# Drift of oxygen vacancies at high field: limits and scaling

## Model and drift law

A charged oxygen vacancy in a biased gate oxide drifts because hops along the field are more frequent than hops against it. This page rests on three premises.

1. The vacancy has a fixed charge $q=2q_e$, with $q_e$ the elementary charge. It hops between equivalent sites a distance $a$ apart along a uniform field $F>0$, which does the work $qaF$ per forward hop. Vacancies neither interact nor alter the field.
2. At zero field a symmetric barrier of height $E_m$ has its saddle midway between sites. The field shifts the energies of sites and saddles without moving them (the rigid-saddle premise).
3. Hops over a barrier $E$ are independent Poisson events of rate $\nu e^{-E/kT}$, where $\nu$ is the attempt frequency per direction, $k$ is Boltzmann's constant and $T$ the temperature. Both barriers are large compared with $kT$, and $a$, $\nu$ and $E_m$ do not depend on $T$ or $F$.

The saddle lies $a/2$ from either site, so the forward and backward barriers are $E_m\mp qaF/2$. The rates are

$$\Gamma_\pm=\Gamma_0e^{\pm x},\qquad \Gamma_0=\nu e^{-E_m/kT},\qquad x=\frac{qaF}{2kT}.$$

The mean displacement per unit time is $a(\Gamma_+-\Gamma_-)$, which gives the drift velocity

$$v=2a\nu\,e^{-E_m/kT}\sinh\frac{qaF}{2kT}.\tag{1}$$

The variances of the forward and backward hop counts add, so the position has variance $a^2(\Gamma_++\Gamma_-)t$ after a time $t$. Writing this as $2Dt$ defines the diffusion coefficient along the field, $D=D_0\cosh x$ with $D_0=a^2\Gamma_0$.

## Dimensional analysis

Charge and field enter through the force $qF$, and temperature through the energy $kT$. The six quantities $v$, $a$, $\nu$, $E_m$, $kT$ and $qF$ involve three independent dimensions: length, time and energy. By the Buckingham theorem they form three dimensionless groups, which we choose as $v/a\nu$, $x$ and $\varepsilon=E_m/kT$. Equation (1) supplies the relation between them:

$$\frac{v}{a\nu}=2e^{-\varepsilon}\sinh x,\qquad x=\frac{F}{F_T},\qquad F_T=\frac{2kT}{qa}.$$

The dependence on $\varepsilon$ factors out. Curves for different temperatures and barriers therefore collapse onto $\sinh x$ when $v/2a\Gamma_0$ is plotted against $F/F_T$, and the thermal field $F_T$ is independent of the barrier height. In these variables premise 3 reads $\varepsilon-x\gg1$.

## Reference case

We model a 2+ vacancy in a ZrO₂ gate layer under bias-temperature stress with the assumed values $a=$ 0.25 nm, $\nu=$ 10¹³ s⁻¹ and $E_m=$ 1.2 eV. The layer has thickness $L=$ 4 nm, or $N=L/a=$ 16 hops, and an assumed relative permittivity $\kappa=$ 20. It lies on an interface layer of thickness $t_i=$ 0.7 nm and assumed relative permittivity $\kappa_i=$ 4. All numerical results belong to this model rather than to measured ZrO₂.

We take $F$ to be the macroscopic field in the high-permittivity layer. With no charge at the boundary between the layers, the electric displacement is continuous, and a voltage $V$ dropped across both gives

$$F=\frac{V}{L+L_i},\qquad L_i=\frac{\kappa}{\kappa_i}\,t_i.\tag{2}$$

The stress is $V=$ 1.5 V at $T=$ 400 K for a time $t_s=$ 1000 s.

| Quantity | Value |
|---|---|
| Stress field $F$ | 2 MV/cm |
| Thermal field $F_T$ | 1.38 MV/cm |
| Reduced field $x$ | 1.45 |
| Reduced barrier $\varepsilon$ | 34.8 |
| Zero-field rate $\Gamma_0$ | 0.00760 s⁻¹ |
| Drift velocity $v$ | 0.00766 nm/s |

## Field: linear and exponential regimes

**Small field.** For $x\ll1$, expanding the hyperbolic sine gives

$$v=\mu F\left[1+\frac{x^2}{6}+O(x^4)\right],\qquad \mu=\frac{qD_0}{kT}.$$

The mobility $\mu$ obeys the Einstein relation and equals 2.76 × 10⁻¹⁶ cm²/(V s) in the reference case. No term in $F^2$ appears in $v$, because reversing the field over a symmetric barrier reverses the velocity. The linear form $v_{\rm lin}=\mu F$ falls short of $v$ by the fraction $1-x/\sinh x$.

**Large field.** Factoring out the forward rate gives

$$v=v_{\rm exp}\left(1-e^{-2x}\right),\qquad v_{\rm exp}=a\nu\exp\left(-\frac{E_m-qaF/2}{kT}\right).$$

The correction $e^{-2x}=\Gamma_-/\Gamma_+$ counts the backward hops. For $x\gg1$, that is $qaF\gg2kT$, each further increment $F_T$ multiplies the velocity by $e$. The exponential form exceeds $v$ by the fraction $1/(e^{2x}-1)$.

**Crossover.** The ratio $v_{\rm exp}/v_{\rm lin}=e^x/2x$ has its minimum $e/2>1$ at $x=1$. The two asymptotes thus do not intersect, and their ratio is closest to unity at $F=F_T$. The shortfall of the linear form grows with $x$ while the excess of the exponential form shrinks, so they are equal at a single point, given by

$$e^x-2e^{-x}=2x.$$

Its root is $x=$ 1.012, where both errors are 15.2 %.

For a tolerance of 5 %, the linear form holds below 0.769 MV/cm and the exponential form above 2.10 MV/cm. The reference stress lies between these bounds, so it needs the full Eq. (1) at this tolerance.

The drift velocity $v$ is plotted on a logarithmic scale against the field, together with its two asymptotes, for the reference values of $a$, $\nu$ and $E_m$ at $T=$ 400 K. It follows $v_{\rm lin}$ at low field and approaches the straight line of $v_{\rm exp}$ from below at high field. Around $F_T=$ 1.38 MV/cm it passes from one asymptote to the other, staying between the two.

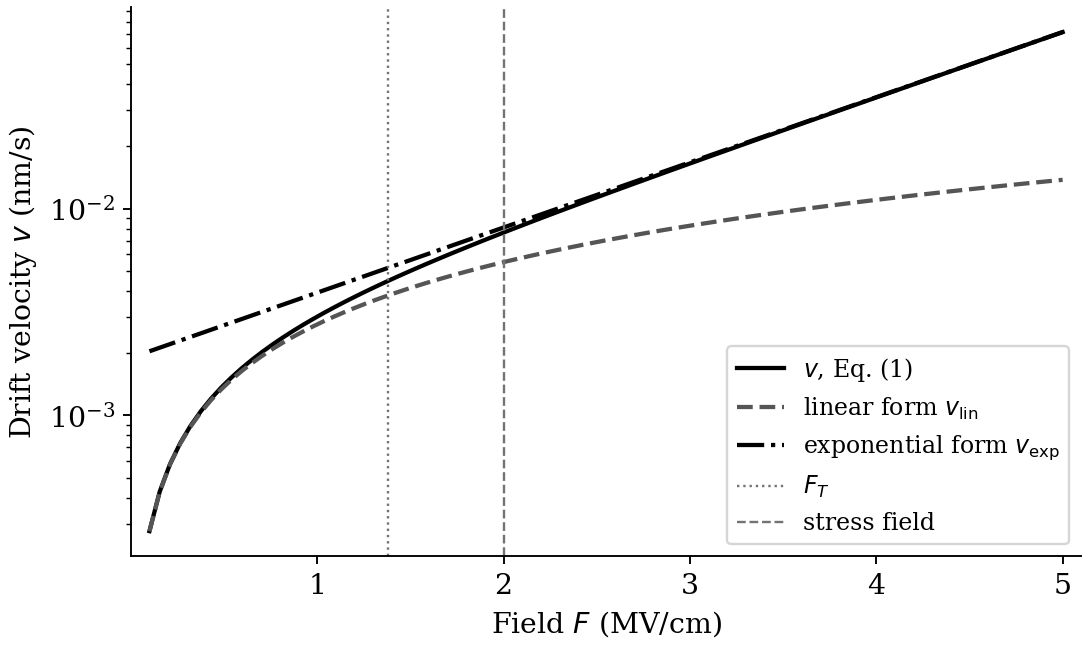

| $F$ (MV/cm) | $x$ | $v$ (nm/s) | $v_{\rm lin}/v$ | $v_{\rm exp}/v$ |
|---|---|---|---|---|
| 0.2 | 0.145 | 5.53 × 10⁻⁴ | 0.997 | 3.971 |
| 1.0 | 0.725 | 0.00300 | 0.917 | 1.306 |
| 2.0 | 1.45 | 0.00766 | 0.720 | 1.058 |
| 4.0 | 2.90 | 0.0345 | 0.320 | 1.003 |
| 6.0 | 4.35 | 0.147 | 0.112 | 1.000 |

## Charge, hop length and barrier

The local power-law exponent of $v$ in a parameter $p$ is $\partial\ln v/\partial\ln p$, with the other parameters fixed. For the field it is

$$n=x\coth x\simeq\begin{cases}1+x^2/3, & x\ll1,\\ x\,(1+2e^{-2x}), & x\gg1.\end{cases}$$

Differentiating Eq. (1) expresses the other exponents through $n$ and $\varepsilon$.

| Parameter | Exponent | Reference case |
|---|---|---|
| $\nu$ | $1$ | 1 |
| $F$ or $q$ | $n$ | 1.62 |
| $a$ | $1+n$ | 2.62 |
| $E_m$ | $-\varepsilon$ | −34.8 |
| $T$ | $\varepsilon-n$ | 33.2 |

The exponents of $F$, $E_m$ and $T$ sum to zero, as they must: scaling all three by one factor leaves $x$ and $\varepsilon$ unchanged.

Short hops give $v\propto a^2$ and long hops give $v\propto a\,e^{qaF/2kT}$. The crossover is at $a=2kT/qF$, which is 0.172 nm at the stress field.

For equal $a$, $\nu$ and $E_m$, a 2+ vacancy outruns a 1+ vacancy by the factor $\sinh x/\sinh(x/2)=2\cosh(x/2)$. This tends to 2 at low field, grows as $e^{x/2}$ at high field, and is 2.55 in the reference case.

The barrier acts as a pure exponential at every field. Raising $E_m$ by $kT\ln10=$ 79.4 meV lowers $v$ tenfold.

## Temperature

At fixed field $x=T_x/T$, with the crossover temperature $T_x=qaF/2k$, here 580 K. Cooling therefore moves the system toward the exponential regime. The apparent activation energy is

$$E_a=-\frac{\partial\ln v}{\partial(1/kT)}=E_m-kT\,x\coth x.$$

The two expansions of $n$ give

$$E_a\simeq\begin{cases}E_m-kT-\dfrac{(qaF)^2}{12kT}, & T_x\ll T\ll E_m/k,\\ E_m-\dfrac{qaF}{2}-qaF\,e^{-2x}, & T\ll T_x.\end{cases}$$

The term $-kT$ comes from the factor $1/T$ in the mobility, and the term $-qaF/2$ is the lowering of the forward barrier. In the reference case $E_a=$ 1.144 eV, so reading the Arrhenius slope as the zero-field barrier would underestimate $E_m$ by 55.8 meV.

Since $x\coth x=x+2x/(e^{2x}-1)<x+1$, we have $E_a>kT(\varepsilon-x-1)$. This bound is positive under premise 3, so heating speeds up the drift throughout the range of the model.

## Thickness: diffusion or drift across the layer

Let the vacancy start at site 0, from which no backward hop is allowed, and be absorbed at site $N$. Let $t_j$ be the mean time to first reach site $j+1$ from site $j$. A backward hop from $j$ costs a further time $t_{j-1}+t_j$, so

$$\Gamma_+t_j=1+\Gamma_-t_{j-1},\qquad t_0=1/\Gamma_+.$$

The solution is

$$t_j=\frac{1}{\Gamma_0}\sum_{m=0}^{j}e^{-(2m+1)x}=\frac{1-e^{-2(j+1)x}}{\Gamma_+-\Gamma_-}.$$

Summing over $j=0,\dots,N-1$ gives the mean transit time

$$\tau=\frac{L}{v}\left[1-\frac{1-e^{-2Nx}}{N\,(e^{2x}-1)}\right].\tag{3}$$

**Diffusive limit.** For $Nx\ll1$ we have $\Gamma_0t_j\simeq(j+1)-(j+1)^2x$, and hence

$$\tau\simeq\tau_0\left[1-\frac{2N+1}{3}\,x\right],\qquad \tau_0=\frac{N(N+1)}{2\Gamma_0}.$$

For large $N$ this is the diffusion time $L^2/2D_0$.

**Drift limit.** For $Nx\gg1$ the term $e^{-2Nx}$ drops out, and $\tau$ falls below $L/v$ by the fraction $1/[N(e^{2x}-1)]$.

**Crossover.** The times $\tau_0$ and $L/v$ are equal when $\sinh x=1/(N+1)$. For large $N$ the corresponding field is $F_L\simeq F_T/N=2kT/qL$. Drift thus takes over when the work across the whole layer reaches $2kT$, whereas nonlinearity needs that much work in a single hop. In the reference case $\tau_0=$ 1.79 × 10⁴ s, $L/v=$ 522 s and $\tau=$ 521 s.

**Scaling at fixed voltage.** For $L\ll L_i$, Eq. (2) gives $F\simeq(V/L_i)(1-L/L_i)$, so thinning the layer makes the field saturate. Here $L_i=$ 3.50 nm. Thickening it lowers $x$, which passes through 1 at $L=qaV/2kT-L_i=$ 7.38 nm. Well beyond that thickness,

$$\frac{L}{v}\simeq\frac{L(L+L_i)}{\mu V}\left(1-\frac{x^2}{6}\right).$$

## Stress time

Setting $vt_s=L$ in Eq. (1) gives the field whose drift length in the stress time equals the layer thickness:

$$F_*=F_T\operatorname{arsinh}y,\qquad y=\frac{N}{2\Gamma_0t_s}.$$

For long stress, $y\ll1$, we use $\operatorname{arsinh}y\simeq y-y^3/6$. For short stress, $y\gg1$, we use $\operatorname{arsinh}y\simeq\ln2y+1/(4y^2)$, with premise 3 still required at $F_*$. The results are

$$F_*\simeq\begin{cases}\dfrac{L}{\mu t_s}\left(1-\dfrac{y^2}{6}\right), & y\ll1,\\ \dfrac{2}{qa}\left(E_m-kT\ln\dfrac{\nu t_s}{N}\right)+\dfrac{F_T}{4y^2}, & y\gg1.\end{cases}$$

The field varies inversely with time for long stress and logarithmically for short stress, where a tenfold shorter time costs an extra $F_T\ln10=$ 3.17 MV/cm. The crossover $y=1$ lies at $t_s=$ 1050 s. For the reference stress time $F_*=$ 1.27 MV/cm, which is below the applied field.

## Upper end of the exponential regime

To test the rigid-saddle premise, replace it with an assumed sinusoidal landscape along the hop coordinate $z$:

$$U(z)=\frac{E_m}{2}\left(1-\cos\frac{2\pi z}{a}\right)-qFz.$$

Its stationary points satisfy $\sin(2\pi z/a)=s$, where $s=F/F_c$ and $F_c=\pi E_m/qa$. For $s<1$ a well lies at the phase $2\pi z/a=\arcsin s$, and its neighbouring saddles lie at $\pm\pi-\arcsin s$. The energy differences are

$$E_\pm=E_m\,g(s)\mp\frac{qaF}{2},\qquad g(s)=\sqrt{1-s^2}+s\arcsin s=1+\frac{s^2}{2}+O(s^4).$$

We also let the attempt frequency follow the square root of the curvature of the well, which multiplies $\nu$ by $(1-s^2)^{1/4}$. Both rates change by the same factor, so Eq. (1) is multiplied by

$$R=(1-s^2)^{1/4}e^{-\varepsilon(g-1)},\qquad \ln R=-\frac{2\varepsilon+1}{4}\,s^2+O(s^4).$$

The rigid-saddle formula therefore overestimates the velocity in this landscape. The factor is $R=$ 0.988 at the stress field and 0.894 at 6.0 MV/cm.

For large $\varepsilon$, $\ln R$ reaches about $-1$ when $\varepsilon s^2/2=1$, which defines the field

$$F_S=\frac{\pi\sqrt{2E_mkT}}{qa}=\pi\sqrt{\frac{\varepsilon}{2}}\;F_T.$$

The simple exponential law thus occupies the window $F_T\ll F\ll F_S$, and the ratio of its ends grows as $\sqrt\varepsilon$. At $F_S$ the forward barrier of the reference case is still 22.7 $kT$, so the motion of wells and saddles takes effect while hopping remains activated.

Near $F_c$, integrating $dE_+/ds=-E_m\arccos s\simeq-E_m\sqrt{2(1-s)}$ gives $E_+\simeq(2\sqrt2/3)E_m(1-s)^{3/2}$. The forward barrier vanishes at $F_c$, so premise 3 is violated before that field is reached.

## Crossover fields

| Field | Scaling | Change on passing it | Reference case (MV/cm) |
|---|---|---|---|
| $F_L$ | $2kT/qL$ for large $N$ | transit by diffusion gives way to drift | 0.0811 |
| $F_T$ | $2kT/qa$ | linear drift becomes exponential | 1.38 |
| $F_S$ | $\pi\sqrt{2E_mkT}/qa$ | motion of wells and saddles in the sinusoidal landscape lowers $v$ below Eq. (1) by a factor of about $e$ | 18.1 |
| $F_c$ | $\pi E_m/qa$ | the sinusoidal landscape loses its wells | 75.4 |

The reference stress satisfies $F_L<F_T<F<F_S<F_c$. The model vacancy crosses the layer by drift, at 1.39 times the velocity that its low-field mobility predicts, and its mean transit time is shorter than the stress time.